# Gap opening in the Hubbard alloy analogy on the Bethe lattice

## 1. Premises and conventions

- $\hbar=1$. Energies are measured from the Fermi level. $\omega$ stands for $\omega+i0^+$ when it is real. The spectral function is $A(\omega)=-\mathrm{Im}\,G(\omega)/\pi$.
- The lattice is an infinite Bethe lattice with $K$ neighbours per site, hopping amplitude $t/\sqrt K$, and $K\to\infty$. The free density of states is then a semicircle of half-width $D=2t$.
- The Hamiltonian is the half-filled Falicov–Kimball model,
$$H=-\frac{t}{\sqrt K}\sum_{\langle ij\rangle}(c_i^\dagger c_j+\text{h.c.})+U\sum_i\left(c_i^\dagger c_i-\tfrac12\right)\left(f_i-\tfrac12\right),\qquad U>0,$$
with conserved occupations $f_i\in\{0,1\}$.
- The phase is homogeneous: the $f_i$ are independent, and each value has probability $1/2$.

For the Hubbard model the same equations follow from one further assumption, the alloy analogy: electrons of spin $\sigma$ see the occupation of spin $-\sigma$ as a frozen random variable $f_i$. This is the scattering part of Hubbard's third approximation.

A mobile electron therefore has the random site energy $\varepsilon_i=U(f_i-\tfrac12)=\pm U/2$.

## 2. The self-consistency equation

Fix a configuration $\{f_i\}$ and take $\mathrm{Im}\,\omega>0$. Removing site $i$ splits the tree into $K$ disconnected branches. Block inversion of $\omega-H$ gives
$$G_{ii}=\frac{1}{\omega-\varepsilon_i-\frac{t^2}{K}\sum_{j}G^{(i)}_{jj}},$$
where $G^{(i)}_{jj}$ is the function of neighbour $j$ with site $i$ removed.

The $G^{(i)}_{jj}$ are independent, identically distributed and bounded by $1/\mathrm{Im}\,\omega$. By the law of large numbers the sum tends to $t^2$ times their mean. A site with one neighbour removed has $K-1$ branches instead of $K$, which changes its denominator by a term of order $1/K$. In the limit the mean of $G^{(i)}_{jj}$ thus equals the mean $G$ of $G_{ii}$. Averaging over $\varepsilon_i=\pm U/2$ gives
$$G=\frac12\left[\frac{1}{\omega-\frac U2-t^2G}+\frac{1}{\omega+\frac U2-t^2G}\right].$$

Define $\zeta=\omega-t^2G$ and $a=U/2$. Adding the fractions,
$$G=\frac{\zeta}{\zeta^2-a^2}.$$
Multiplying out in terms of $G$ gives the cubic
$$t^4G^3-2t^2\omega G^2+\left(\omega^2-\tfrac{U^2}{4}+t^2\right)G-\omega=0.$$
Inserting $G=(\omega-\zeta)/t^2$ instead gives the equivalent forms
$$\omega=\varphi(\zeta)\equiv\zeta+\frac{t^2\zeta}{\zeta^2-a^2},\qquad \zeta^3-\omega\zeta^2+(t^2-a^2)\zeta+\omega a^2=0.$$
For real $\omega$, $A(\omega)=\mathrm{Im}\,\zeta/(\pi t^2)$.

## 3. Which root is physical

For $\mathrm{Im}\,\omega>0$ a diagonal resolvent element has $\mathrm{Im}\,G<0$, hence $\mathrm{Im}\,\zeta>0$. Exactly one root satisfies this:

1. A real $\zeta$ gives a real $\omega$ or a pole of $\varphi$. So no root crosses the real axis while $\omega$ moves in the upper half-plane, and the number of roots with $\mathrm{Im}\,\zeta>0$ is constant there.
2. At $\omega=i\Omega$ with $\Omega\to\infty$ the roots are $\zeta\simeq i\Omega$ and $\zeta\simeq\pm a-it^2/(2\Omega)$. One lies in the upper half-plane.

Now let $\omega$ become real. The cubic has real coefficients, so two cases occur:

- **A non-real pair exists.** Its member with $\mathrm{Im}\,\zeta>0$ stays in the upper half-plane under a small shift $\omega\to\omega+i\eta$. It is the physical root, and $A(\omega)>0$.
- **All roots are real.** Then $A(\omega)=0$.

The solution is unique for each $U$. A metallic and an insulating homogeneous solution therefore cannot coexist in this closure.

## 4. Spectral weight at the Fermi level

At $\omega=0$ the cubic factorises:
$$\zeta\left(\zeta^2+t^2-\tfrac{U^2}{4}\right)=0.$$

**Case $U<D$.** The physical root is $\zeta=is$ with $s=\sqrt{t^2-U^2/4}=\tfrac12\sqrt{D^2-U^2}$. From $G=-\zeta/t^2$ and $t^2=D^2/4$,
$$G(0)=-\frac{2i\sqrt{D^2-U^2}}{D^2},\qquad \boxed{A(0)=\frac{2\sqrt{D^2-U^2}}{\pi D^2}}$$

**Case $U\ge D$.** All roots are real and $A(0)=0$.

The weight at the Fermi level vanishes continuously at $U_c=D$.

## 5. The gap for $U>D$

Vanishing of $A$ at one frequency does not yet prove a gap, so count the real solutions of $\varphi(\zeta)=\omega$. The derivative is
$$\varphi'(\zeta)=1-\frac{t^2(\zeta^2+a^2)}{(\zeta^2-a^2)^2}.$$
Setting it to zero gives a quadratic equation for $\zeta^2$. With $R=\sqrt{t^2+2U^2}$ its solutions are
$$\zeta_\pm^2=\frac{(R\pm t)(R\pm3t)}{8},\qquad \zeta_\pm^2-a^2=\frac{t(t\pm R)}{2}.$$
Since $R>t$, $\zeta_+^2$ exceeds $a^2$ and $\zeta_-^2$ lies below it. Moreover $\zeta_-^2>0$ requires $R>3t$, which means $U>2t=D$.

**Outer intervals, $|\zeta|>a$.** For $\zeta>a$, $\varphi$ tends to $+\infty$ at both ends and has its minimum $W=\varphi(\zeta_+)$. Since $\varphi$ is odd, there are no outer solutions for $|\omega|<W$ and two for $|\omega|>W$.

**Inner interval, $|\zeta|<a$.** Here $\varphi$ runs from $+\infty$ to $-\infty$.

- For $U\le D$ it decreases strictly, so there is one inner solution. For $|\omega|<W$ the other two roots form a non-real pair, except for the triple root $\zeta=0$ at $U=D$, $\omega=0$. The spectrum has no gap.
- For $U>D$ it has a local minimum $-\omega_g$ at $-\zeta_-$ and a local maximum $\omega_g=\varphi(\zeta_-)$ at $\zeta_-$. For $|\omega|<\omega_g$ all three roots are real and $A=0$. At $\omega=\omega_g$ the three roots, counted with multiplicity, are all inner ones, so $\omega_g<W$. For $\omega_g<|\omega|<W$ there is one real root and a non-real pair, so $A>0$.

Inserting $\zeta_\pm^2-a^2$ into $\varphi$ gives $\varphi(\zeta_\pm)=\zeta_\pm(R\pm3t)/(R\pm t)$. Hence
$$W=\sqrt{\frac{(R+3t)^3}{8(R+t)}},\qquad \boxed{E_g=2\omega_g=\sqrt{\frac{(R-3t)^3}{2(R-t)}}}\quad(U>D).$$

Near the threshold $R-3t\simeq\tfrac43(U-D)$ and $R-t\simeq D$, so
$$E_g\simeq\sqrt{\frac{32}{27}}\,\frac{(U-D)^{3/2}}{\sqrt D}\qquad(U\to D^+).$$

## 6. The critical spectrum

At $U=D$ one has $a=t$, and the linear term of the cubic drops out:
$$\zeta^3=\omega(\zeta^2-t^2).$$
As $\omega\to0$ all roots tend to zero, so $\zeta^3\simeq-t^2\omega$. For $\omega>0$ the root in the upper half-plane is $\zeta\simeq(t^2\omega)^{1/3}e^{i\pi/3}$. For $\omega<0$ the symmetry $\zeta(-\omega)=-\zeta(\omega)^*$ gives the same imaginary part. With $\sin(\pi/3)=\sqrt3/2$,
$$\boxed{A(\omega)\simeq\frac{\sqrt3}{2\pi}\,\frac{|\omega|^{1/3}}{t^{4/3}}=\frac{2^{1/3}\sqrt3}{\pi D}\left(\frac{|\omega|}{D}\right)^{1/3}}\qquad(U=D,\ \omega\to0).$$

How does the spectrum change at the Fermi level when $U$ passes through $D$? The plot shows $D\,A(\omega)$ for $U/D=$ 0.5, 1 and 1.5; since $A$ is even, $\omega\ge0$ suffices. At $\omega=0$ the weight is finite for the smallest $U$ and just vanishes at $U=D$, while for the largest $U$ it stays zero up to the gap edge $\omega_g$.

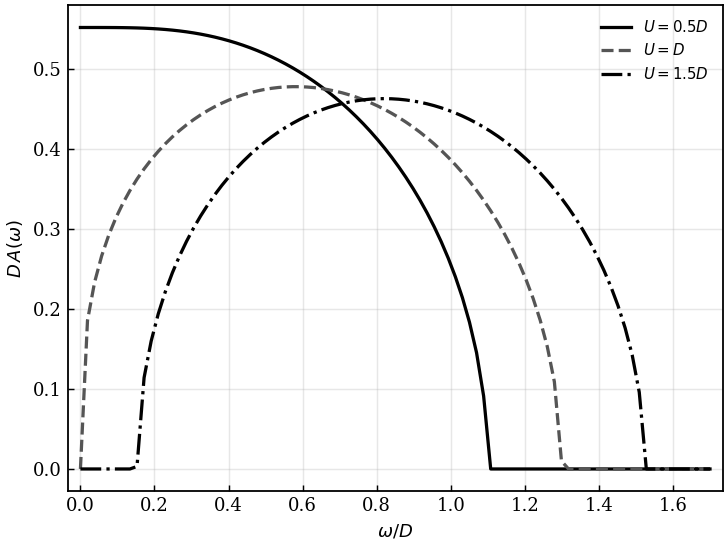

## 7. Self-energy: a metal without quasiparticles

For $K\to\infty$ the self-energy $\Sigma$ of the averaged Green function is local. The free function obeys $G_0(z)=1/[z-t^2G_0(z)]$, and $G(\omega)=G_0(\omega-\Sigma)$. Therefore
$$\Sigma=\omega-t^2G-\frac1G=\zeta-\frac{\zeta^2-a^2}{\zeta}=\frac{U^2}{4\zeta}.$$

**Metal, $0<U<D$.** With $\zeta(0)=is$,
$$\boxed{\mathrm{Im}\,\Sigma(0)=-\Gamma,\qquad \Gamma=\frac{U^2}{2\sqrt{D^2-U^2}}}$$
At $\omega=0$ the spectral function resolved by band energy $\epsilon$ is
$$A(\epsilon,0)=\frac1\pi\,\frac{\Gamma}{\epsilon^2+\Gamma^2},$$
a Lorentzian of finite width instead of a delta function at the Fermi surface.

The slope of $\Sigma$ follows from $d\zeta/d\omega=1/\varphi'(\zeta)$. At $\zeta=is$ one has $\zeta^2-a^2=-t^2$, so $\varphi'(is)=2s^2/t^2$ and
$$\left.\frac{d\Sigma}{d\omega}\right|_0=-\frac{U^2}{4(is)^2}\,\frac{t^2}{2s^2}=\frac{U^2D^2}{2(D^2-U^2)^2}>0.$$

A Fermi-liquid quasiparticle is defined by $\mathrm{Im}\,\Sigma(0)=0$ at zero temperature and a weight $Z=[1-\partial_\omega\mathrm{Re}\,\Sigma(0)]^{-1}$ with $0<Z\le1$. Both conditions fail for every $0<U<D$: $\Gamma$ is finite, and a positive slope makes the formal $Z$ larger than one, divergent or negative. The equations contain no temperature, so cooling within the homogeneous phase does not remove $\Gamma$.

**Insulator, $U>D$.** At $\omega=0$ the physical root must satisfy $\varphi'>0$, because $\omega\to\omega+i\eta$ shifts a simple real root by $i\eta/\varphi'$. Since $\varphi'(0)=1-D^2/U^2>0$, this root is $\zeta=0$. Then $\zeta\simeq\omega/(1-D^2/U^2)$, and
$$\Sigma(\omega)\simeq\frac{U^2-D^2}{4\omega}.$$
The finite scattering rate of the metal diverges as $U\to D^-$, and a pole of $\Sigma$ at the Fermi level replaces it for $U>D$.

## 8. Illustration: an estimate of $U_{c1}$ for a model of the NiS$_{2-x}$Se$_x$ kind

The spinodal $U_{c1}$ is the interaction at which the insulating solution ends when $U$ is lowered. In the closure used here that end is the gap closing, so the estimate is
$$U_{c1}^{\rm est}=D.$$
By the uniqueness shown in section 3, the metallic solution ends at the same value when $U$ is raised.

Represent the alloy by one half-filled band. As a model assumption the selenium content $x$ enters through the half-width alone, $D(x)=D_0+bx$, while $U$ is fixed. The assumed parameters are $U=$ 1.5 eV, $D_0=$ 1.2 eV and $b=$ 0.4 eV. The results belong to this model.

- **$x=0$.** The estimate is $U_{c1}^{\rm est}=$ 1.2 eV, which lies below $U$. The model is insulating, with gap $E_g=$ 0.144 eV.
- **Gap closing.** Setting $D(x_c)=U$ gives
$$x_c=\frac{U-D_0}{b},$$
with the value $x_c=$ 0.750. There the estimated spinodal equals $U$, and $A(\omega)\propto|\omega|^{1/3}$ near the Fermi level.
- **$x=$ 1.5.** The half-width, and with it $U_{c1}^{\rm est}$, is 1.80 eV, which lies above $U$. The model is metallic, with $A(0)=$ 0.196 eV$^{-1}$ per spin and site and $\Gamma=$ 1.13 eV.

Increasing $x$ thus carries the model through the gap closing at fixed $U$, from an insulator to a metal with a finite scattering rate at the Fermi level.